# Office hours: what moves the speed limit of a bucket-brigade shuttle?

## The model and its limit

**Lecturer:** A row of 100 silicon quantum dots spans $L$ = 10 µm from the first centre to the last. One electron is handed from each dot to the next, which makes $N$ = 99 transfers at a pitch $d=L/N$ = 101 nm. The total error may not exceed $\eta$ = 0.001. We will find the shortest transit time, then change one thing at a time and predict each response before calculating it.

**Student:** First tell me what a transfer is, and what counts as an error.

**Lecturer:** Keep one orbital and valley state per dot, let the spin be a spectator, and couple one pair of dots at a time, with no environment. In the basis (left, right),

$$H=\begin{pmatrix}\varepsilon/2 & t\\ t & -\varepsilon/2\end{pmatrix},\qquad \varepsilon=a\tau .$$

Here $\tau$ is time, $t$ is the tunnel coupling, and the detuning $\varepsilon$ is the energy of the left dot minus that of the right. The levels $\pm\sqrt{\varepsilon^2/4+t^2}$ have a minimum gap $2t$. The electron starts in the lower level, on the left, and should finish in the lower level, on the right. For constant $t$ and $a$, and a sweep from $\varepsilon=-\infty$ to $+\infty$, the Landau-Zener formula gives the probability of ending in the upper level:

$$P=e^{-\Lambda},\qquad \Lambda=\frac{2\pi t^2}{\hbar a}.$$

We assign this $P$ to each sweep, which runs from $-W/2$ to $W/2$ and lasts $W/a$. Switching to the next pair is taken to cost no time and no error, and an electron left behind counts as lost.

**Student:** Then the total error is $1-(1-P)^N$. You can't just add probabilities.

**Lecturer:** That error lies between $S-S^2/2$ and $S$, where $S=NP$ is the summed failure. So $S\le\eta$ is enough to meet the budget. Taking logarithms of $Ne^{-\Lambda}\le\eta$ gives

$$t^2\ge\frac{\hbar a}{2\pi}\ln\frac{N}{\eta}.$$

With $\Lambda_0=\ln(N/\eta)$, the largest sweep rate and the shortest transit time are

$$a_{\max}=\frac{2\pi t^2}{\hbar\Lambda_0},\qquad T=\frac{NW}{a_{\max}}=\frac{\hbar NW}{2\pi t^2}\ln\frac{N}{\eta}.$$

**Student:** You gave every link the same share of the budget. Could uneven shares be faster?

**Lecturer:** With equal couplings, the time is proportional to $\sum_j\ln(1/P_j)$. At a fixed sum of the $P_j$, their product is largest when they are equal, by the inequality of arithmetic and geometric means. Equal shares therefore give the shortest time.

For our model register assume $t$ = 0.02 meV and $W$ = 2 meV. Then $\Lambda_0$ = 11.5, each transfer fails with $P$ = 1.01 × 10⁻⁵, and $a_{\max}$ = 0.332 meV/ns. The transit takes $T_0$ = 596 ns, at a mean speed $L/T_0$ = 16.8 m/s. This is the baseline, and each change starts from it.

**Student:** I distrust an infinite-sweep formula when the sweep is finite and $P$ is that small.

**Lecturer:** Then solve the finite sweep. Put $g=t/\sqrt{\hbar a}$ and $u=\tau\sqrt{a/\hbar}$. The solution of the Schrödinger equation that starts in the left dot at $u=0$ has the left and right amplitudes

$$A=e^{-iu^2/4}M\!\left(\tfrac{ig^2}{2},\tfrac{1}{2},\tfrac{iu^2}{2}\right),\qquad B=-igu\,e^{-iu^2/4}M\!\left(1+\tfrac{ig^2}{2},\tfrac{3}{2},\tfrac{iu^2}{2}\right),$$

where $M$ is Kummer's confluent hypergeometric function. Since $A$ is even in $u$ and $B$ is odd, the propagator from $-u$ to $u$ has both diagonal elements equal to $|A|^2-|B|^2$, upper element $-2B^*A$ and lower element $2BA^*$. Projecting it on the lower eigenstate at the start and the upper one at the end gives

$$P_W=\frac{\left[u\left(|A|^2-|B|^2\right)+4g\,\mathrm{Re}(AB^*)\right]^2}{u^2+4g^2},\qquad u=\frac{W}{2\sqrt{\hbar a}}.$$

At the baseline $P_W/P$ = 0.9947, within one percent of unity. For the changes that follow, $P=e^{-\Lambda}$ remains our premise.

## A faster sweep

**Lecturer:** Raise $a$ by a fraction $f$ = 10 %. What happens to the summed failure?

**Student:** It rises, because the electron has less time to follow the lower level. By about the same percentage, I'd say.

**Lecturer:** The sign is right. For the size, differentiate $\ln S=\ln N-\Lambda$:

$$\frac{\partial\ln S}{\partial\ln a}=\Lambda,\qquad \frac{\partial\ln S}{\partial\ln t}=-2\Lambda .$$

The fractional change is multiplied by $\Lambda_0$ and then exponentiated, so I predict a factor $e^{f\Lambda_0}$ = 3.16. This should be an overestimate, because $1/a$ falls less than its tangent does.

Now calculate. The exponent becomes $\Lambda_0/(1+f)$, so

$$\frac{S}{\eta}=\exp\frac{f\Lambda_0}{1+f},$$

which is 2.85. That factor is the price of saving 9.09 % of the time.

## A weaker coupling

**Student:** Then lowering every $t$ by the same fraction $f$ should do about twice as much to $\ln S$, because $t$ enters squared. I predict a factor $e^{2f\Lambda_0}$ = 9.98.

**Lecturer:** The exponent becomes $(1-f)^2\Lambda_0$, so $S/\eta=\exp[(2f-f^2)\Lambda_0]$ = 8.90. Your estimate is high by the $f^2$ term. How much must we slow down to get back within budget?

**Student:** By a similar factor, surely.

**Lecturer:** We need to restore the exponent, and it depends on $t^2/a$. To first order the time rises by the fraction $2f$. In full, $T/T_0=(1-f)^{-2}$ = 1.23. You can also keep the original transit time: since $a=NW/T$, narrowing $W$ by the factor $(1-f)^2$ restores $\Lambda_0$ as well.

## A tighter budget

**Lecturer:** Next, divide $\eta$ by $k$ = 10.

**Student:** A tenth of the error has to cost much more time.

**Lecturer:** Count decades. The time is proportional to $\ln(N/\eta)$, and the baseline ratio $N/\eta$ spans about five decades. You are asking for a sixth, so expect the time to rise by about a fifth. The calculation gives

$$\frac{T}{T_0}=1+\frac{\ln k}{\Lambda_0},$$

which is 1.20. Each further decade adds the same interval, $T_0\ln k/\Lambda_0$ = 119 ns.

## A longer register

**Lecturer:** Double the length at the same pitch, so that $N$ doubles, and keep the total budget.

**Student:** Twice the distance, twice the time. The speed can't depend on how many dots lie ahead.

**Lecturer:** At the old sweep rate you would make twice as many transfers with the same $P$, and so spend twice the budget. Each link now gets half its former share. That adds $\ln 2$ to an exponent of size $\Lambda_0$, so the time should a little more than double. The formula for $T$ gives

$$\frac{T}{T_0}=2\left(1+\frac{\ln 2}{\Lambda_0}\right),$$

which is 2.12. The limiting speed is

$$v=\frac{L}{T}=\frac{2\pi t^2d}{\hbar W\ln(N/\eta)},$$

and it falls by 5.68 %. It depends on the length because the links share one budget.

## More dots in the same span

**Student:** So extra dots are bad. If I put 10 more into the same span, the transit must get slower.

**Lecturer:** At fixed $t$ it does. But the pitch shrinks, and we need a premise for how $t$ responds. Assume that at pitch $d'$ the coupling is $t'=t\,e^{-(d'-d)/\ell}$, with an assumed decay length $\ell$ = 50 nm, and keep $W$ fixed. Three effects now compete: more sweeps, a smaller share of the budget for each, and a stronger coupling. At fixed $L$ they appear in that order in

$$\frac{d\ln T}{d\ln N}=1+\frac{1}{\Lambda_0}-\frac{2d}{\ell}.$$

**Student:** Then the sign isn't fixed by the Landau-Zener formula alone.

**Lecturer:** It changes at $\ell=2d/(1+1/\Lambda_0)$ = 186 nm. Our decay length is shorter, so the stronger coupling wins. The slope is −2.95, and raising $N'/N$ to that power, with $N'$ = 109 transfers, predicts $T/T_0$ = 0.753.

For the calculation, the new pitch is 91.7 nm and the coupling grows by a factor 1.20. Then

$$\frac{T}{T_0}=\frac{N'}{N}\,\frac{\ln(N'/\eta)}{\Lambda_0}\left(\frac{t}{t'}\right)^2,$$

which is 0.766. In this model the denser register is faster.

## One weak link

**Lecturer:** Now let a single link have the coupling $rt$, with $r$ = 0.5, while one sweep rate serves all links.

**Student:** It is one link among 99. It can't matter much.

**Lecturer:** Its failure probability is the old one raised to the power $r^2$, here a fourth root, so I expect it to dominate the sum. With $\Lambda$ still defined by the normal coupling,

$$S=(N-1)e^{-\Lambda}+e^{-r^2\Lambda}.$$

At the baseline rate the weak link fails with probability 0.0564, and $S/\eta$ = 57.4.

**Student:** Then the weakest link sets the pace, and the time goes up by $1/r^2$ = 4.

**Lecturer:** That would return the weak link to its old share, $\eta/N$, which is more than we need. Slowing down suppresses the other links so strongly that the weak one can take almost the whole budget. Set $e^{-r^2\Lambda}\approx\eta$. Since the time is proportional to $\Lambda$, the prediction is

$$\frac{T}{T_0}\approx\frac{\ln(1/\eta)}{r^2\Lambda_0},$$

which is 2.40. Solving $S=\eta$ numerically with both terms gives $\Lambda$ = 27.6 and $T/T_0$ = 2.40. All the other links together use a fraction 9.80 × 10⁻⁸ of the budget, which justifies dropping them.

**Student:** Why slow the good links at all?

**Lecturer:** Because I imposed a common rate. If each link has its own rate, multiply the rate of the weak one by $r^2$. Every link is then back at $P=\eta/N$, and $T/T_0=(N-1+r^{-2})/N$ = 1.03.

## Scatter in all the couplings

**Lecturer:** Last, return to a common rate and give each link a coupling $xt$. Let $x$ be Gaussian with mean 1 and an assumed standard deviation $\sigma$ = 10 %. We impose the budget on $\langle S\rangle$, the average over an ensemble of such registers.

**Student:** Strong links are as likely as weak ones, so the changes cancel.

**Lecturer:** They cancel at first order. But $P(x)=e^{-\Lambda x^2}$ has $P''/P=4\Lambda^2-2\Lambda$ at $x=1$, which is positive for $\Lambda>1/2$. A slightly weak link adds more failure than an equally strong one removes. To order $\sigma^2$,

$$\ln\frac{\langle S\rangle}{\eta}\approx(2\Lambda_0^2-\Lambda_0)\sigma^2 .$$

That predicts a factor 12.6 at the baseline rate. To the same order we cancel it by adding this amount to the exponent, so $T/T_0\approx1+(2\Lambda_0-1)\sigma^2$ = 1.22.

**Student:** You are expanding in a quantity that isn't small. That logarithm is 2.53.

**Lecturer:** Then we do the full average. Completing the square gives

$$\langle P\rangle=\int_{-\infty}^{\infty}\frac{e^{-(x-1)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,e^{-\Lambda x^2}\,dx=\frac{1}{\sqrt{1+2\Lambda\sigma^2}}\exp\left(-\frac{\Lambda}{1+2\Lambda\sigma^2}\right).$$

At the baseline rate $\langle S\rangle/\eta$ = 7.75. Solving $N\langle P\rangle=\eta$ gives $\Lambda$ = 14.7, so $T/T_0$ = 1.28. The expansion has both signs right, but it overestimates the error and underestimates the time needed to remove it.

## The responses side by side

**Lecturer:** Here are the transit times that just meet the budget, with a common sweep rate in each case.

| Change | $T/T_0$ by reasoning | $T/T_0$ by calculation |
|---|---|---|
| All couplings 10 % weaker | 1.20 | 1.23 |
| Budget divided by 10 | 1.20 | 1.20 |
| Length doubled at the same pitch | a little more than double | 2.12 |
| 10 more dots in the same span | 0.753 | 0.766 |
| One coupling multiplied by 0.5 | 2.40 | 2.40 |
| Couplings scattered by 10 % | 1.22 | 1.28 |

**Student:** Why did weakening all the couplings multiply the error by 8.90, when a factor 1.23 in time was enough to repair it?

**Lecturer:** Because the error is exponential in $\Lambda$ and the time is linear in it. If a uniform register exceeds its budget by a factor $K$, its exponent is $\Lambda_0-\ln K$. To bring that exponent back to $\Lambda_0$, you lengthen the transit by the factor $\Lambda_0/(\Lambda_0-\ln K)$.

The shallowest curve below belongs to the single weak link: on the logarithmic scale it falls with only about $r^2$ times the baseline slope, and so it is the last to meet the budget, at $T/T_0$ = 2.40. Each curve shows $S/\eta$ against the transit time, with a common sweep rate and with $W$ = 2 meV and $\eta$ = 0.001 held fixed, for the baseline, all couplings 10 % weaker, a scatter of 10 % (the ensemble mean), the doubled length, and one link with $r$ = 0.5. Where the changed registers cross the line $S=\eta$, you can read off their calculated times in the table.

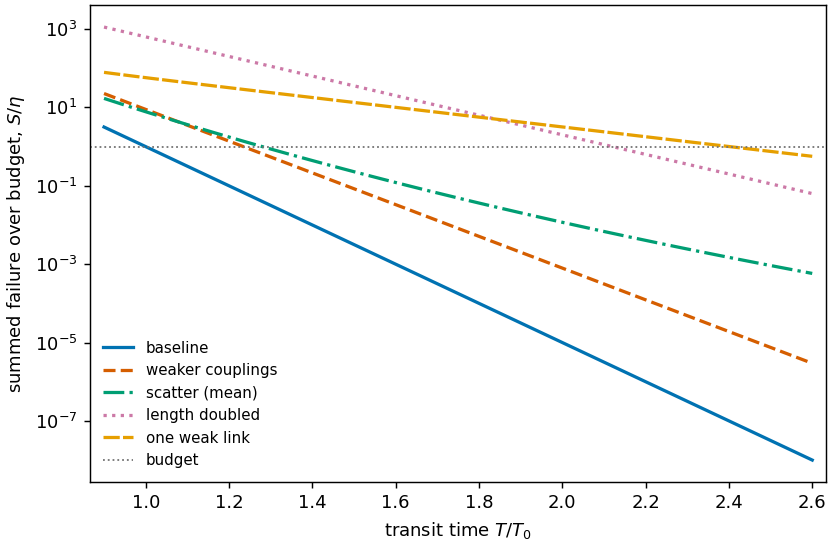

